Dear colleague,

For your GaN p$^+$n diode at 500 K, the local inversion of photomultiplication assumes that all of the depletion region lies on the n side. Here is what changes when the p side has a finite acceptor density $N_A$.

Put the junction at $x=0$, with the n side at $x>0$. Let $E$ be the magnitude of the field, $E_m$ its peak, $N$ the donor density, $\varepsilon$ the static permittivity and $q>0$ the elementary charge. Electrons drift towards $+x$ and holes towards $-x$. I keep these premises: uniform, fully ionised doping on each side, abrupt depletion edges inside the doped layers, ionisation coefficients $\alpha$ (electrons) and $\beta$ (holes) that depend on the local field alone, no space charge from the photocurrent, and pure carrier injection at the depletion edges. $M_n$ belongs to electrons injected from the p side, $M_p$ to holes injected from the n side. With $N_A\to\infty$ the inversion reads
\begin{equation}
\beta_{\rm app}=\frac{qN}{\varepsilon M_nM_p}\frac{dM_p}{dE_m},\qquad
\alpha_{\rm app}=\beta_{\rm app}+\frac{qN}{\varepsilon}\frac{d\ln(M_n/M_p)}{dE_m}.
\end{equation}
The subscript marks what these formulas return when $N_A$ is finite.

\textbf{Where the assumption enters.} The depletion region runs from $-x_p$ to $W$. A pair created at $x$ gives on average $M(x)$ pairs, itself included:
\begin{equation}
M(x)=1+\int_x^{W}\alpha M\,dx'+\int_{-x_p}^{x}\beta M\,dx'.
\end{equation}
Hence $dM/dx=-(\alpha-\beta)M$, with $M_n=M(-x_p)$ and $M_p=M(W)$. Now use the field as the variable. With $k=\varepsilon/(qN)$ and $r=N/N_A$, Poisson's equation gives $|dx|=k\,dE$ on the n side and $|dx|=rk\,dE$ on the p side, where $dE$ is taken positive. Define
\begin{equation}
D(E)=k\int_0^{E}(\alpha-\beta)\,dE',\qquad D_m=D(E_m).
\end{equation}
Then $\ln(M_n/M_p)=(1+r)D_m$. Setting $x=W$ in the equation for $M$ and dividing by $M_p$ gives
\begin{equation}
1-\frac1{M_p}=k\int_0^{E_m}\!\beta\,e^{D(E)}dE
+rk\int_0^{E_m}\!\beta\,e^{(1+r)D_m-rD(E)}dE .
\end{equation}
In the first integral, $E_m$ appears as the upper limit alone, so differentiation isolates $\beta(E_m)$. This is the step that one-sidedness secures. In the second integral $E_m$ also sits in the exponent, because an electron created on the p side crosses the whole n side, including its peak field.

\textbf{The correction.} Differentiate with respect to $E_m$, using $dD_m/dE_m=k(\alpha-\beta)$, and multiply by $M_p/(kM_n)=e^{-(1+r)D_m}/k$. With $\alpha$ and $\beta$ outside the integral taken at $E_m$,
\begin{equation}
\beta_{\rm app}=(1+r)\left[\beta e^{-rD_m}+r(\alpha-\beta)\,k\int_0^{E_m}\!\beta\,e^{-rD(E)}dE\right],
\end{equation}
\begin{equation}
\alpha_{\rm app}-\beta_{\rm app}=(1+r)(\alpha-\beta).
\end{equation}
No expansion in $r$ has been made so far. Now let
\begin{equation}
A=k\int_0^{E_m}\alpha\,dE,\qquad B=k\int_0^{E_m}\beta\,dE,
\end{equation}
so that $D_m=A-B$. To first order in $r$,
\begin{equation}
\beta_{\rm app}=\beta+r\left(\beta+B\alpha-A\beta\right),\qquad
\alpha_{\rm app}=\alpha+r\left(\alpha+B\alpha-A\beta\right).
\end{equation}
To correct your data, subtract the $r$ terms, evaluated with the apparent coefficients; the replacement changes the result at order $r^2$.

The correction has two parts. The first rescales both coefficients by $1+r$. It disappears if $N$ in the inversion formulas is replaced by the reduced doping
\begin{equation}
N^*=\frac{NN_A}{N+N_A}=\frac{N}{1+r}.
\end{equation}
The second part, $r(B\alpha-A\beta)$, is the same for both coefficients and survives that replacement. It vanishes when $\alpha/\beta$ does not depend on field, since then $A/B=\alpha/\beta$.

\textbf{The field axis.} If you obtain $E_m$ from the total junction potential $V$ (reverse bias plus built-in potential), one-sidedness enters a second time. The area under the two field triangles is
\begin{equation}
V=\frac{\varepsilon(1+r)E_m^2}{2qN}=\frac{\varepsilon E_m^2}{2qN^*}.
\end{equation}
The one-sided conversion $E_1=\sqrt{2qNV/\varepsilon}$ therefore returns $E_1=\sqrt{1+r}\,E_m$. The inversion then reports $\beta_1(E_1)=\beta_{\rm app}(E_m)/\sqrt{1+r}$, and likewise for $\alpha$. Compared at the same labelled field $E$,
\begin{equation}
\beta_1-\beta=r\left[\frac{\beta}{2}-\frac{E}{2}\frac{d\beta}{dE}+B\alpha-A\beta\right]
\end{equation}
to first order. For $\alpha_1-\alpha$, replace $\beta$ by $\alpha$ in the first two terms.

\textbf{Size.} For a model of the diode at 500 K, I assume $N=$ 10¹⁷ cm$^{-3}$, $N_A=$ 2 × 10¹⁸ cm$^{-3}$ and $E_m=$ 2.8 × 10⁶ V\,cm$^{-1}$, with the field along the $c$ axis. The relative permittivity is 10.4, the compiled 300 K value of the Ioffe Institute; I assume it unchanged at 500 K. To evaluate $A$ and $B$, I also assume
\begin{equation}
\alpha=a_ne^{-b_n/E},\qquad \beta=a_pe^{-b_p/E}.
\end{equation}
The assumed parameters are $a_n=$ 3 × 10⁷ cm$^{-1}$, $b_n=$ 2.4 × 10⁷ V\,cm$^{-1}$, $a_p=$ 4 × 10⁶ cm$^{-1}$ and $b_p=$ 1.4 × 10⁷ V\,cm$^{-1}$. The derivation above does not use this form.

These inputs give $r=$ 0.0500, $W=$ 1610 nm, $x_p=$ 80.5 nm and $V=$ 237 V. The ionisation integrals are $A=$ 0.0879 and $B=$ 0.641, and the multiplications with both sides included are $M_n=$ 1.13 and $M_p=$ 2.02. The first-order relative errors of the extracted coefficients are:

\begin{center}
\begin{tabular}{lcc}
Procedure & error of $\alpha$ (\%) & error of $\beta$ (\%)\\
\hline
$N$ in the inversion, true $E_m$ & $+$6.1 & $+$5.2\\
$N^*$ in the inversion, true $E_m$ & $+$1.1 & $+$0.24\\
$N$ in the inversion and in $E_m(V)$ & $-$18 & $-$9.8
\end{tabular}
\end{center}

For the first row, the expressions before expansion in $r$ give 6.2\% for $\alpha$ and 5.3\% for $\beta$. In the third row the misplaced field axis reverses the sign of both errors and makes them larger in magnitude than in the first row.

The error from using $N$ in both places is largest in magnitude at the low-field end and shrinks as the field rises, but it stays the largest of the three throughout the plotted range. The curves give the first-order relative error of $\alpha$ for the three procedures against the labelled peak field, with $N=$ 10¹⁷ cm$^{-3}$, $N_A=$ 2 × 10¹⁸ cm$^{-3}$ and the assumed ionisation parameters held fixed. With $N^*$ in the inversion and the true $E_m$, the error remains closest to zero.

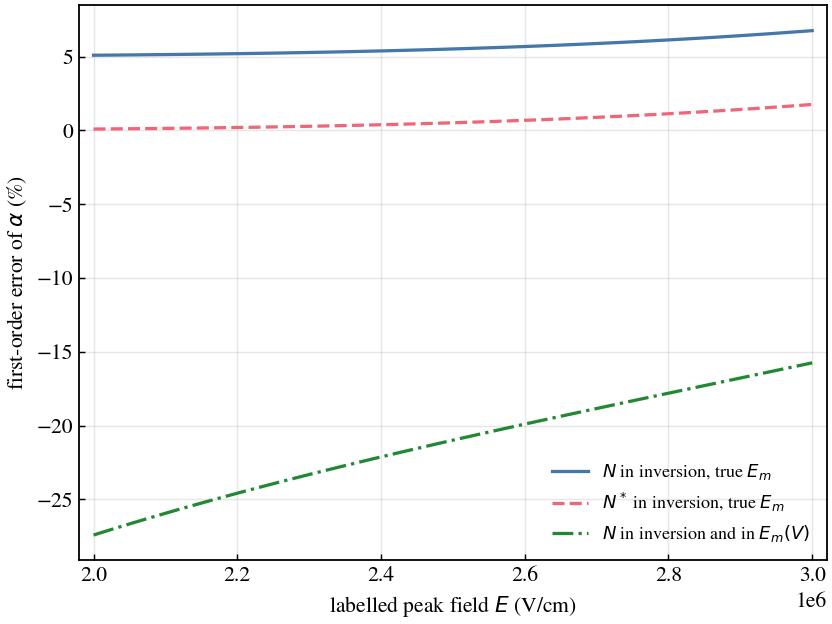

So use $N^*$ twice: in the prefactor $qN/\varepsilon$ and in the conversion from $V$ to $E_m$. Your capacitance data can supply it. The total depletion width is $w=\varepsilon E_m/(qN^*)$, so $w^2=2\varepsilon V/(qN^*)$, and the capacitance per area $C=\varepsilon/w$ obeys
\begin{equation}
\frac{d(C^{-2})}{dV}=\frac{2}{q\varepsilon N^*}.
\end{equation}
The slope thus yields the reduced doping directly, and the second row of the table is the first-order error that remains in this model.